# Elastohydrodynamic gap under a sliding, foam-backed roller

I consider a long, nonrotating cylinder of radius $R$ sliding at speed $V$ over a flat, rigid silicon nitride surface. I treat dilute ammonia as a Newtonian liquid of viscosity $\mu$. The foam layer has an impermeable, smooth skin, thickness $b$ and confined modulus $M$. For small strain and $b$ much smaller than the pressure length, its deflection is $cp$ with $c=b/M$.

My other premises are steady, incompressible flow without inertia or slip, a gap much smaller than $R$, and a continuous liquid film. Pressure $p$ is measured from ambient and vanishes far away on both sides. $L$ is load per length.

## Dimensional analysis

In the roller frame the nitride moves toward $+x$. With $h_0$ the undeformed clearance,

$$h=h_0+\frac{x^2}{2R}+cp,\qquad p'=6\mu V\,\frac{h-h_*}{h^3},$$

where $h_*$ is the gap at a pressure extremum. I count pressure, horizontal length and vertical length as separate dimensions, since these equations permit separate rescaling. The minimum gap $h_m$ and the four quantities $L,\mu V,c,R$ then form two groups. I choose

$$h_e=(c\mu V\sqrt{2R})^{2/5},\qquad \lambda=\frac{Lh_e}{2\mu VR}.$$

Thus $h_m/h_e$ depends on $\lambda$ alone. Small $\lambda$ is the light-load regime, large $\lambda$ the soft-contact regime.

## Light load: small deflection

I set $x=\sqrt{2Rh_0}\,s$, $h=h_0G$, $h_*=h_0k$, $g=1+s^2$ and $p=\mu V\sqrt{2R}\,h_0^{-3/2}P$. Then

$$P'=6\frac{G-k}{G^3},\qquad G=g+\eta P,\qquad \eta=\left(\frac{h_e}{h_0}\right)^{5/2}.$$

I expand $P=P_0+\eta P_1+\eta^2P_2+\eta^3P_3+\dots$ At zeroth order, vanishing end pressures require $k=4/3$, giving

$$P_0=-\frac{2s}{g^2}.$$

This is odd and carries no load. At first order the correction to $k$ vanishes by parity, and

$$P_1'=\frac{24s}{g^5}-\frac{48s}{g^6},\qquad P_1=-\frac3{g^4}+\frac{24}{5g^5},\qquad \int_{-\infty}^{\infty}P_1\,ds=\frac{3\pi}{8}.$$

Since $L=(2\mu VR/h_0)\int P\,ds$, the leading load is

$$L=\frac{3\sqrt2\,\pi}{4}\,c\mu^2V^2R^{3/2}h_0^{-7/2}.$$

**Leading correction.** Let $r_j$ be the coefficient of $\eta^j$ in $6(G-k)/G^3$, so $P_j'=r_j$. I write $k=4/3+\eta^2k_2+\dots$ The condition $\int r_2\,ds=0$ gives $k_2=$ 0.9969, and $P_2=\int_{-\infty}^s r_2\,ds'$ is odd. The next load term follows by parts:

$$\int P_3\,ds=-\int s\,r_3\,ds=-\frac{3\pi}{8}\beta.$$

The integral gives $\beta=$ 2.97. At fixed $h_0$, the leading load is therefore multiplied by $1-\beta\eta^2$.

The minimum gap $h_m$ differs from $h_0$ at the same order. Near $s=0$,

$$G=1+s^2-2\eta s+\frac95\eta^2+\dots,$$

so the minimum lies at $s=\eta$ and $h_m=h_0(1+\frac45\eta^2)$. Replacing $h_0$ changes the load coefficient from $\beta$ to $\gamma=\beta-\frac{14}{5}=$ 0.173. Inversion yields

$$\frac{h_m}{h_e}=\left(\frac{3\pi}{8\lambda}\right)^{2/7}\left[1-\frac{2\gamma}{7}\left(\frac{8\lambda}{3\pi}\right)^{10/7}+\dots\right].$$

At leading order $h_m\propto(V^2/L)^{2/7}$.

## Heavy load: deflection much larger than the film

Differentiating the gap eliminates pressure. With $B=6c\mu V$, $h=h_*y$ and $x=(RB/h_*^2)\xi$,

$$\varepsilon\frac{dy}{d\xi}=\xi+f(y),\qquad f=\frac{y-1}{y^3},\qquad \varepsilon=\frac{h_*^5}{RB^2}.$$

The soft limit is $\varepsilon\to0$. Inside the contact, whose half-width is $a$, the thin film leaves $cp=(a^2-x^2)/(2R)$, hence

$$L=\frac{2a^3}{3Rc}.$$

The interior film follows $\xi=-f(y)$ and passes through $y=1$ at the centre. On the inlet side this branch has $y<3/2$ and repels neighbouring solutions as $\xi$ increases. A solution descending from a large gap can join it at the fold $y=3/2$, where $f=4/27$. An earlier root would capture it on the upper branch; a finite interval without a root would drive it to zero gap. The inlet therefore lies at $\xi=-4/27$, and

$$h_*=\sqrt{\frac{8c\mu VR}{9a}},\qquad H_0\equiv\frac{h_*}{h_e}=\frac{2\sqrt2}{3}(6\lambda)^{-1/6}.$$

At the outlet, $\xi=4/27$ gives $4y^3+27y-27=0$. The leading minimum gap is $y_mh_*$, with $y_m=3\sinh(\frac13\operatorname{arsinh}1)=$ 0.894.

**Leading correction.** Near the inlet fold I put $y=3/2+z$ and $\xi=-4/27+\zeta$:

$$\varepsilon\frac{dz}{d\zeta}=\zeta-\frac{16}{81}z^2.$$

The solution joining the lower branch is

$$z=\frac{81\varepsilon}{16}\frac{d}{d\zeta}\ln\operatorname{Ai}(\zeta/\delta),\qquad \delta=\left(\frac{81\varepsilon^2}{16}\right)^{1/3}.$$

It enters from large $z$ at the first Airy zero, $\zeta=-a_1\delta$, with $a_1=$ 2.34. The inlet distance becomes $4/27+a_1\delta$. At fixed load, $h_*^2$ is proportional to this distance, so the central film is

$$\frac{h_*}{h_e}=H_0\left[1+\frac{27}{8}a_1\left(\frac{81}{16}\right)^{1/3}\left(\frac{H_0^5}{18}\right)^{2/3}+\dots\right].$$

## Regimes of each parameter

The definition of $\lambda$ gives $\lambda\propto Lc^{2/5}(\mu V)^{-3/5}R^{-4/5}$. I vary one parameter at a time:

| Parameter | Light-load side | Exponent of $h_m$, light | Exponent of $h_m$, heavy | Crossover value / present value |
|---|---|---:|---:|---|
| $L$ | small | $-2/7$ | $-1/6$ | $\lambda_c/\lambda$ |
| $V$ or $\mu$ | large | $4/7$ | $1/2$ | $(\lambda/\lambda_c)^{5/3}$ |
| $c$ | small | $2/7$ | $1/3$ | $(\lambda_c/\lambda)^{5/2}$ |
| $R$ | large | $3/7$ | $1/3$ | $(\lambda/\lambda_c)^{5/4}$ |

I define $\lambda_c$ by the intersection of the leading minimum-gap laws:

$$\lambda_c=\left[\frac{3}{2\sqrt2\,y_m}\,6^{1/6}\left(\frac{3\pi}{8}\right)^{2/7}\right]^{42/5}.$$

Its value is 76.5. The light law extrapolated to this point has $\eta=$ 19.7, outside its small-deflection premise. The intersection therefore marks where the two leading laws meet, not the end of the light expansion. For that end I use $\beta\eta^2=1/10$, which corresponds to $\lambda=$ 0.110.

The plot below shows the two leading minimum-gap laws in scaled form, each extended beyond its own regime. The steeper light-load law crosses the heavy-load law at $\lambda_c=$ 76.5, far to the right of the vertical line that marks the end of the light expansion.

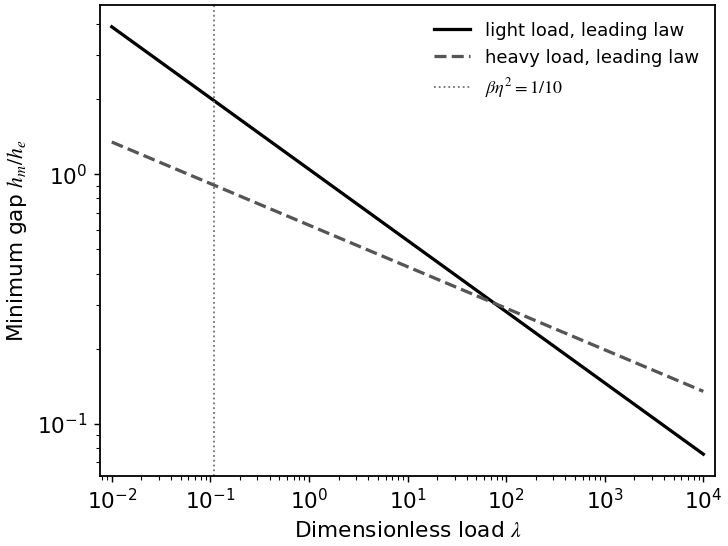

## Numbers for the roller

I take $R=$ 20 mm, $V=$ 0.5 m/s and $L=$ 0.2 N/m. My assumed model parameters are $\mu=$ 0.001 Pa s, liquid density 1000 kg/m³, $b=$ 0.02 mm and $M=$ 0.1 MPa. The results belong to this model.

| Quantity | Value |
|---|---:|
| Elastic film scale $h_e$ | 3.31 µm |
| Dimensionless load $\lambda$ | 0.0331 |
| Leading minimum gap | 9.19 µm |
| Deflection parameter $\eta$ | 0.0780 |
| Peak deflection / gap, $3\sqrt3\,\eta/8$ | 0.0507 |
| Load correction at fixed clearance, $\beta\eta^2$ | 0.0181 |
| Layer thickness / pressure length, $b/\sqrt{2Rh_0}$ | 0.0330 |
| Reduced Reynolds number, $\rho Vh_0^2/(\mu\sqrt{2Rh_0})$ | 0.0697 |
| Peak suction | 2330 Pa |

The peak suction is below the specified ambient pressure of 0.1 MPa, so the absolute pressure stays positive. The load at which $\beta\eta^2=1/10$ is 0.662 N/m.

Raising the load alone puts the intersection at 461 N/m. The predicted peak deflection there is 49.3 µm, more than the layer thickness. The linear-layer premise fails before that crossover.

Lowering the speed alone puts it at 1.24 × 10⁻⁶ m/s. The contact half-width is then 106 µm, giving $b/a=$ 0.188, and the peak deflection is 0.0141 of the layer thickness. The intersecting laws give a gap of 5.76 nm, so this crossover requires both surfaces to be smooth on that scale.